# Electronic pressure and the thermal virial theorem: limits and scaling

When particles interact through Coulomb forces alone, two thermal averages fix the pressure: the kinetic energy $K$ and the Coulomb energy $W$, through $3PV=2{K}+W$. For the uniform electron gas, the scaling behind this relation leaves two dimensionless parameters. We expand the pressure at both ends of each, locate the crossovers, and place among them a hydrogen plasma at $r_s$ = 2 and a temperature of 10 eV.

## Conventions

- We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. The unit of energy is 27.21 eV and the unit of pressure is 2.94 × 10⁴ GPa. Temperature is written as an energy, $\tau=k_BT$.
- $N$ nonrelativistic, spin-unpolarised electrons are in canonical equilibrium in a cube of side $L$ and volume $V=L^3$. Their wave functions vanish on the walls.
- The neutralising charge is either $N$ protons at fixed fractional coordinates (hydrogen) or a uniform background (the uniform gas). Both are compressed together with the cube.
- The Hamiltonian is $\hat H=\hat K+g\hat W$. The operator $\hat W$ contains every Coulomb term, including those among the positive charges. The factor $g$ counts orders of the interaction and equals 1 in all numbers.
- The free energy is $A=-\tau\ln\mathrm{Tr}\,e^{-\hat H/\tau}$, and the electronic pressure is $P=-(\partial A/\partial V)_{\tau,N}$. The averages are $K=\langle\hat K\rangle$ and $W=\langle g\hat W\rangle$.

## The virial theorem

Write every position as $\mathbf r=L\boldsymbol\xi$. The coordinates $\boldsymbol\xi$ fill a unit cube with fixed boundary conditions, and the size of the system moves into two prefactors:

$$\hat H=\frac{\hat K_1}{L^2}+\frac{g\hat W_1}{L},\tag{1}$$

where $\hat K_1$ and $\hat W_1$ do not depend on $L$. The trace is cyclic, so $\partial A/\partial L=\langle\partial\hat H/\partial L\rangle$ even though the two operators do not commute. This average is $-(2{K}+W)/L$. With $V\partial_V=(L/3)\partial_L$ we obtain

$$3PV=2{K}+W.\tag{2}$$

**Moving protons.** For classical protons the partition function is $V^N$ times an integral of $e^{-A/\tau}$ over their fractional coordinates, times a factor independent of $V$. The total pressure is then $N\tau/V$ plus the thermal average of $P$ over proton positions. Since $3N\tau$ is twice the proton kinetic energy, (2) holds for the whole plasma once $K$ includes that energy.

**Kohn–Sham form.** Suppose that a noninteracting ensemble at the same $\tau$ reproduces the electron density, with kinetic energy $K_s$ and entropy $S_s$. Let $U_{es}$ be the sum of the Hartree energy, the external energy and the energy among the positive charges. The exchange-correlation free energy is defined by $A=K_s-\tau S_s+U_{es}+A_{xc}$. With $K_{xc}=K-K_s$, $U_{xc}=W-U_{es}$ and $S_{xc}=S-S_s$, where $S$ is the interacting entropy, it equals $K_{xc}+U_{xc}-\tau S_{xc}$. Equation (2) becomes

$$3PV=2{K_s}+U_{es}+\left(2{K_{xc}}+U_{xc}\right).\tag{3}$$

The bracket differs from $A_{xc}$ by $K_{xc}+\tau S_{xc}$.

## Dimensional analysis of the uniform gas

Take the thermodynamic limit at fixed $n=N/V$ before any expansion, and assume a homogeneous state, so that $U_{es}$ drops out. Lower-case letters denote quantities per electron: $f$ for free energy, $t$ for kinetic energy and $u$ for Coulomb energy. The density sets the scales

$$r_s=\left(\frac{3}{4\pi n}\right)^{1/3},\qquad k_F=\frac{1}{\lambda r_s},\qquad E_F=\frac{k_F^2}{2},\qquad \lambda=\left(\frac{4}{9\pi}\right)^{1/3}.$$

The three energies $E_F$, $\tau$ and $1/r_s$ give the degeneracy and coupling parameters

$$\theta=\frac{\tau}{E_F}=2\lambda^2r_s^2\tau,\qquad \Gamma=\frac{1}{r_s\tau}=\frac{2\lambda^2r_s}{\theta}.$$

We call $\theta\ll1$ cold and $\theta\gg1$ hot. The ratio of Coulomb to kinetic scales is $\Gamma$ in the hot gas and $\Gamma\theta=2\lambda^2r_s$ in the cold gas.

By (1), the replacements $L\to sL$, $g\to g/s$ and $\tau\to\tau/s^2$ divide both $\hat H$ and $\tau$ by $s^2$. Therefore

$$f(sr_s,\tau/s^2,g/s)=s^{-2}f(r_s,\tau,g).\tag{4}$$

Choosing $s=1/r_s$ shows that $f/E_F$ is a function of $gr_s$ and $\theta$. At fixed $\theta$, an expansion in the interaction is an expansion in $r_s$.

### The pressure

Split $f=f_s+f_{xc}$ and use $P=n^2(\partial f/\partial n)_\tau$. At $g=0$, (2) gives the ideal pressure $P_s=\tfrac23nt_s$. Hence

$$P=\frac23nt_s+n^2\left(\frac{\partial f_{xc}}{\partial n}\right)_\tau,\tag{5}$$

and comparison with (3) gives two forms of the second term:

$$P_{xc}=-\frac{nr_s}{3}\left(\frac{\partial f_{xc}}{\partial r_s}\right)_\tau=\frac n3\left(2t_{xc}+u_{xc}\right).\tag{6}$$

The derivative is taken at fixed temperature, along which $\theta\propto r_s^2$. If $f_{xc}$ is given as a function of $r_s$ and $\theta$, the chain rule produces two terms:

$$P_{xc}=-\frac n3\left[r_s\left(\frac{\partial f_{xc}}{\partial r_s}\right)_\theta+2\theta\left(\frac{\partial f_{xc}}{\partial\theta}\right)_{r_s}\right].\tag{7}$$

### A rule for power laws

Consider a term $f\propto g^pr_s^{-a}\tau^{-b}$. Equation (4) requires $p=2-a+2b$. The Coulomb energy is $u=g\,\partial f/\partial g$ and the internal energy is $t+u=f-\tau\,\partial f/\partial\tau$. The term therefore contributes

$$P=\frac a3\,nf,\qquad u=pf,\qquad t=(a-b-1)f.\tag{8}$$

These satisfy $2t+u=af=3P/n$, so each power law obeys the virial theorem separately. Dropping the second term of (7) would replace $a$ by $a-2b$ in the pressure.

## Degeneracy: the ideal pressure

Let $\eta$ be the chemical potential of the noninteracting gas divided by $\tau$, and let $x=k^2/2\tau$. The occupations and Fermi integrals are

$$\phi(x)=\frac{1}{e^{x-\eta}+1},\qquad F_j(\eta)=\frac{1}{j!}\int_0^\infty x^j\phi(x)\,dx,$$

where $j!$ is the gamma function at $j+1$, and $dF_j/d\eta=F_{j-1}$. Summing over momenta and both spins gives

$$F_{1/2}(\eta)=y\equiv\frac n2\left(\frac{2\pi}{\tau}\right)^{3/2}=\frac{4}{3\sqrt\pi\,\theta^{3/2}},\qquad P_s=n\tau\,\frac{F_{3/2}}{F_{1/2}}.\tag{9}$$

**Cold limit.** The Sommerfeld expansion for large $\eta$ is

$$F_j=\frac{\eta^{j+1}}{(j+1)!}\left[1+\frac{\pi^2j(j+1)}{6\eta^2}+O(\eta^{-4})\right].$$

Inverting the first relation of (9) gives $\eta=\theta^{-1}(1-\pi^2\theta^2/12+\dots)$. The ratio in the second is $\tfrac25\eta\,(1+\pi^2/2\eta^2+\dots)$, so

$$P_s=P_s^0\left[1+\frac{5\pi^2}{12}\theta^2+O(\theta^4)\right],\qquad P_s^0=\frac25nE_F.\tag{10}$$

**Hot limit.** For small $z=e^\eta$ we have $F_j=z-z^2/2^{j+1}+\dots$, so that $z=y+y^2/2^{3/2}+\dots$ and

$$P_s=n\tau\left[1+\frac{y}{2^{5/2}}+O(y^2)\right].\tag{11}$$

The leading terms of (10) and (11) cross at $\theta=2/5$. The cold correction reaches a tenth of its leading term at $\theta$ = 0.156, and the hot correction does so at $\theta$ = 1.21.

## Weak coupling: exchange

The term of first order in $g$ is the Coulomb energy averaged over the noninteracting ensemble. Its direct part cancels against the positive charge, which leaves exchange:

$$nf_x=-\int\frac{d^3k\,d^3k'}{(2\pi)^6}\frac{4\pi\,\phi(x)\phi(x')}{|\mathbf k-\mathbf k'|^2}=-\frac{\tau^2}{2\pi^3}\int_0^\infty\!\!\int_0^\infty\ell\,\phi(x)\phi(x')\,dx\,dx'.$$

The angular integrals have produced the kernel $\ell=\ln\left|(\sqrt x+\sqrt{x'})/(\sqrt x-\sqrt{x'})\right|$, which vanishes when either argument is zero.

Differentiate the last double integral with respect to $\eta$, use $\partial_\eta\phi=-\partial_x\phi$, and integrate by parts. The kernel becomes $(\partial_x+\partial_{x'})\ell=(xx')^{-1/2}$, and the integral factorises into $\pi F_{-1/2}^2$. The original integral vanishes as $\eta\to-\infty$, so

$$nf_x=-\frac{\tau^2}{2\pi^2}G(\eta),\qquad G(\eta)=\int_{-\infty}^\eta F_{-1/2}^2(\eta')\,d\eta'.\tag{12}$$

At fixed $\tau$, (9) gives $n\,\partial\eta/\partial n=F_{1/2}/F_{-1/2}$. The pressure $P_x=n\,\partial(nf_x)/\partial n-nf_x$ is then

$$P_x=-\frac{\tau^2}{2\pi^2}\left(F_{1/2}F_{-1/2}-G\right).\tag{13}$$

Because exchange is linear in $g$, its Coulomb energy is $u_x=f_x$. By (6) it also carries a kinetic energy, $t_x=\tfrac12(3P_x/n-f_x)=-\tau\,\partial f_x/\partial\tau$. At fixed $\theta$ we have $f_x\propto1/r_s$, so the first term of (7) is $nu_x/3$ and the second is $2nt_x/3$.

**Cold limit.** The Sommerfeld expansion gives $F_{-1/2}^2=4\eta/\pi-\pi/(3\eta)+O(\eta^{-3})$. The second term integrates to a logarithm:

$$G=\frac{2\eta^2}{\pi}-\frac\pi3\left(\ln\eta-c\right)+O(\eta^{-2}).$$

Numerical integration of (12) fixes the constant, $c$ = 0.47. Inserting $F_{1/2}F_{-1/2}=8\eta^2/(3\pi)+2\pi/9+\dots$ and $\eta^2=\theta^{-2}-\pi^2/6+\dots$, we find

$$f_x=f_x^0\left[1-\frac{\pi^2}{6}\theta^2\left(\ln\frac1\theta+1-c\right)+\dots\right],\qquad f_x^0=-\frac{3k_F}{4\pi},$$

$$P_x=P_x^0\left[1+\frac{\pi^2}{2}\theta^2\left(\ln\frac1\theta+\frac13-c\right)+\dots\right],\qquad P_x^0=-\frac{nk_F}{4\pi}.\tag{14}$$

The logarithms enter with opposite signs. Heating a cold gas at fixed density lowers $|f_x|$ but raises $|P_x|$.

**Hot limit.** The series in $z$ gives $G=z^2/2-\sqrt2\,z^3/3+\dots$, which is $\tfrac12y^2(1-\sqrt2\,y/6+\dots)$. Since $y\propto n$ at fixed $\tau$,

$$f_x=-\frac{\pi n}{2\tau}\left[1-\frac{\sqrt2}{6}y+\dots\right],\qquad P_x=-\frac{\pi n^2}{2\tau}\left[1-\frac{\sqrt2}{3}y+\dots\right].\tag{15}$$

The leading terms are $f_x/f_x^0=4/(9\theta)$ and $P_x/P_x^0=4/(3\theta)$. The cold and hot asymptotes thus cross at $\theta=4/9$ for the free energy and at $\theta=4/3$ for the pressure. Since $|P_x|$ first rises and finally decays, it passes through a maximum in temperature.

Equations (9), (12) and (13) give the following ratios, which depend on $\theta$ alone. The middle row is our plasma, and the last column runs between the limits 1/3 and 1.

| $\theta$ | $P_s/P_s^0$ | $f_x/f_x^0$ | $P_x/P_x^0$ | $P_x/(nf_x)$ |
|---|---|---|---|---|
| 0.05 | 1.01 | 0.986 | 1.04 | 0.350 |
| 2/5 | 1.50 | 0.683 | 1.33 | 0.648 |
| 0.798 | 2.36 | 0.450 | 1.10 | 0.816 |
| 4/3 | 3.62 | 0.300 | 0.810 | 0.901 |
| 20 | 50.1 | 0.0222 | 0.0664 | 0.998 |

## Weak coupling: classical screening

For $\theta\gg1$ and $\Gamma\ll1$, treat the mobile charges as classical and linearise their Boltzmann response, as in Debye–Hückel theory. Let $\nu$ count the mobile species: $\nu=1$ for the uniform gas and $\nu=2$ for fully ionised hydrogen.

Poisson's equation then gives the potential $qe^{-\kappa r}/r$ around a charge $q=\pm1$, with $\kappa^2=4\pi g\nu n/\tau$. The screening cloud contributes $-q\kappa$ at the charge itself. Counting each pair once, the Coulomb energy per electron is $u_D=-g\nu\kappa/2$, which is proportional to $g^{3/2}$. By (8), $f_D=\tfrac23u_D$ and $t_D=0$. At $g=1$,

$$f_D=-\frac{\nu\kappa}{3},\qquad P_D=\frac{nf_D}{2}=-\frac{(\nu\Gamma)^{3/2}}{2\sqrt3}\,n\tau.\tag{16}$$

This correction reaches a tenth of the ideal pressure $\nu n\tau$ at $\Gamma^3=3/(25\nu)$. Its ratio to the leading term of (15) follows from the definitions of $\kappa$ and $\theta$:

$$\frac{P_x}{P_D}=\frac{3\kappa}{4\nu^2}=\left(\frac{27\lambda^2}{8\nu^3r_s\theta}\right)^{1/2}.$$

For $\nu=1$ and $r_s$ = 2 the ratio is 0.677 $\theta^{-1/2}$, and it is smaller for $\nu=2$. At this density screening outweighs exchange throughout the hot regime, although it is of higher order in $g$.

## Strong coupling: independent spheres

For large coupling we model the uniform gas as independent neutral spheres of radius $r_s$, each holding one electron. With the electron at the centre, its attraction to the background is $-3/(2r_s)$ and the self-energy of the background is $3/(5r_s)$. A displacement $d<r_s$ adds $d^2/(2r_s^3)$, the potential of an oscillator with frequency $\omega=r_s^{-3/2}$. Provided $\langle d^2\rangle\ll r_s^2$, the total free energy and pressure of the model are

$$f=-\frac{9}{10r_s}+3\tau\ln\left(2\sinh\frac{\omega}{2\tau}\right),\qquad \frac Pn=-\frac{3}{10r_s}+\frac{3\omega}{4}\coth\frac{\omega}{2\tau}.\tag{17}$$

The oscillator's kinetic and potential energies each equal $\tfrac34\omega\coth(\omega/2\tau)$, so (17) satisfies (2). Relative to the magnitude of the static pressure, the correction is $5/(2\sqrt{r_s})$ for $\tau\ll\omega$ and $5/\Gamma$ for $\tau\gg\omega$. These two forms cross at $\tau=\omega/2$.

The mean square displacement is $\langle d^2\rangle=(3/2\omega)\coth(\omega/2\tau)$. The hyperbolic cotangent exceeds both 1 and the reciprocal of its positive argument, so

$$\frac{\langle d^2\rangle}{r_s^2}\ge\max\left(\frac{3}{2\sqrt{r_s}},\ \frac3\Gamma\right).\tag{18}$$

The premise of the model therefore requires both $r_s$ and $\Gamma$ to be large.

## Exponents and crossovers

Applying (8) to the leading terms gives their pressures and kinetic shares:

| Term in $f$ | $a$ | $b$ | $p$ | $P/(nf)$ | $t/f$ |
|---|---|---|---|---|---|
| Cold ideal gas, $3E_F/5$ | 2 | 0 | 0 | 2/3 | 1 |
| Cold exchange | 1 | 0 | 1 | 1/3 | 0 |
| Hot exchange | 3 | 1 | 1 | 1 | 1 |
| Classical screening | 3/2 | 1/2 | 3/2 | 1/2 | 0 |
| Static sphere | 1 | 0 | 1 | 1/3 | 0 |
| Zero-point motion, $3\omega/2$ | 3/2 | 0 | 1/2 | 1/2 | 1/2 |

For hot exchange and for screening, $a-2b=a/3$. Differentiating either at fixed $\theta$ would give a third of its pressure.

Along an isotherm, small $r_s$ is the cold limit and large $r_s$ is the hot limit. The relative size of exchange is

$$\frac{|P_x|}{P_s}\to\frac{5\lambda r_s}{4\pi}\quad(\theta\ll1),\qquad \frac{|P_x|}{P_s}\to\frac{3}{8r_s^3\tau^2}\quad(\theta\gg1).$$

It vanishes at both ends of the isotherm, and the two asymptotes cross at $\theta=\sqrt{8/15}$. At zero temperature the first form applies at every density, and $P_s^0+P_x^0$ changes sign at $r_s$ = 4.82.

The next table locates each crossover on the isochore and on the isotherm through our plasma.

| Crossover | Condition | $\tau$ in eV at $r_s$ = 2 | $r_s$ at 10 eV |
|---|---|---|---|
| Ideal pressure | $\theta=2/5$ | 5.01 | 1.42 |
| Exchange free energy | $\theta=4/9$ | 5.57 | 1.49 |
| Exchange relative to $P_s$ | $\theta=\sqrt{8/15}$ | 9.15 | 1.91 |
| Exchange pressure | $\theta=4/3$ | 16.7 | 2.58 |
| Coulomb and thermal scales equal | $\Gamma=1$ | 13.6 | 2.72 |
| Screening a tenth of ideal, $\nu=2$ | $\Gamma^3=3/50$ | 34.8 | 6.95 |

## Hydrogen at $r_s$ = 2 and 10 eV

The electron density is 2.01 × 10²³ cm⁻³, the mass density is 0.337 g/cm³ and the temperature is 1.16 × 10⁵ K. The Fermi energy is 12.5 eV, giving $\theta$ = 0.798 and $\Gamma$ = 1.36. Equation (9) gives $y$ = 1.05 and $\eta$ = 0.421. The protons' degeneracy parameter is $\theta m_p/m_e$ = 1470, and we treat them as classical.

The temperature of each crossover in the preceding table is plotted against $r_s$; it falls as $r_s^{-2}$ at fixed $\theta$ and as $1/r_s$ at fixed $\Gamma$. Our plasma sits where the isochore $r_s$ = 2 meets the isotherm at 10 eV. It lies between the exchange crossovers $\theta=4/9$ and $\theta=4/3$, and below the line $\Gamma=1$, on the side where the Coulomb scale exceeds the thermal one.

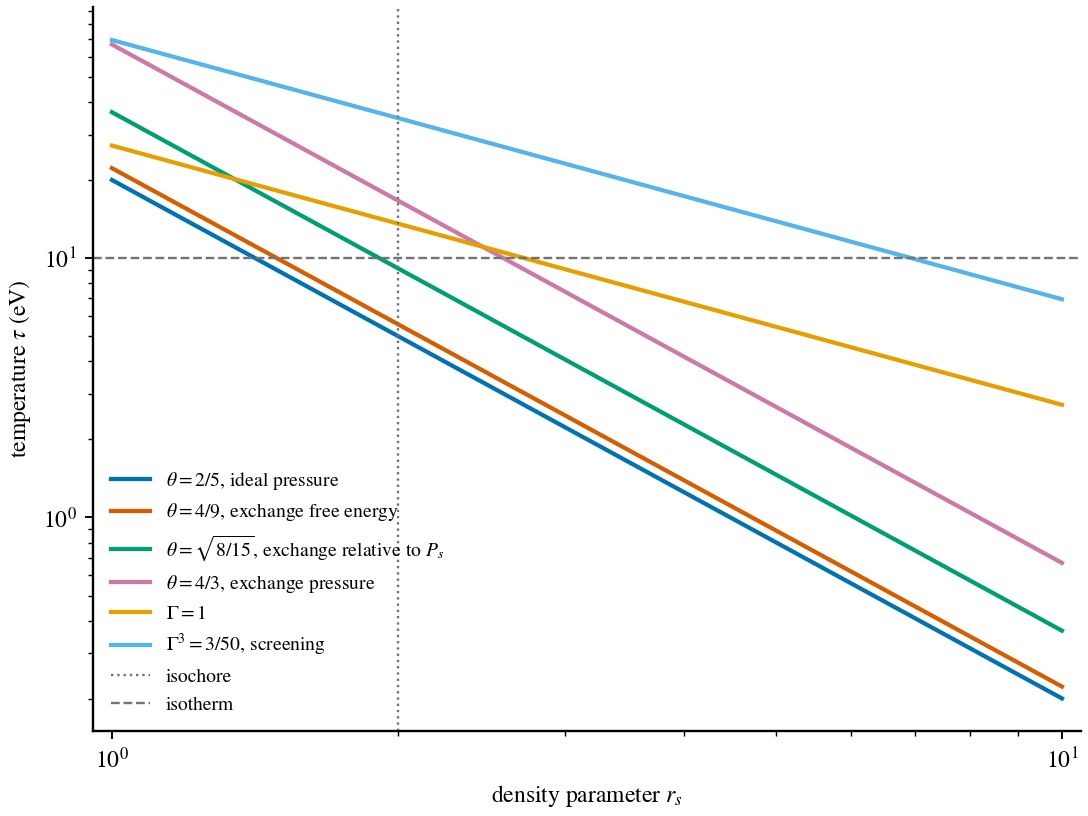

As a model, keep the free energy through first order in $g$. Electrons and protons are uncorrelated at $g=0$, so at this order the protons cancel the direct term just as the background does. The model pressure is $n\tau+P_s+P_x$, with a proton part $n\tau$ = 323 GPa and these electronic parts:

| Pressure in GPa | Full, (9) and (13) | Cold, (10) and (14) | Hot, (11) and (15) |
|---|---|---|---|
| $P_s$ | 382 | 585 | 383 |
| $P_x$ | −73.9 | −86.5 | −56.3 |

The hot expansion reproduces $P_s$ to within one percent, while neither expansion comes within ten percent of $P_x$. The model's electronic pressure is 308 GPa and its total pressure is 630 GPa.

**Exchange lies between its two crossovers.** With $4/9<\theta<4/3$, the free energy is on the hot side of its crossover and the pressure is on the cold side of its own. At $\theta$ = 0.798, $f_x$ has fallen below half of its zero-temperature magnitude, while $|P_x|$ still exceeds $|P_x^0|$.

**The virial balance.** Per electron, $t_s$ = 17.7 eV, $t_x$ = −2.03 eV and $u_x$ = −2.81 eV. Adding the proton kinetic energy $3\tau/2$, the sum $2(t_s+t_x+3\tau/2)+u_x$ is 58.6 eV, and multiplying by $n/3$ returns the total pressure. Omitting $t_x$, which amounts to differentiating at fixed $\theta$, would give an exchange pressure of −30.2 GPa, too small in magnitude by a factor of 2.45.

**Neither coupling limit applies.** The two bounds in (18) are 1.06 and 2.20, both above 1. The first grows on compression and the second on expansion, so no point of this isotherm meets the premise of the sphere model. With $\theta<1$ and $\Gamma>1$, the plasma also fails the premises $\theta\gg1$ and $\Gamma\ll1$ of (16). Evaluated there regardless, that formula gives −148 GPa for $\nu=1$ and −418 GPa for $\nu=2$, each larger in magnitude than $P_x$. The total of 630 GPa is therefore a result of the first-order model, whereas (2), (3), (5) and (6) were derived without an expansion in $\theta$ or in the coupling.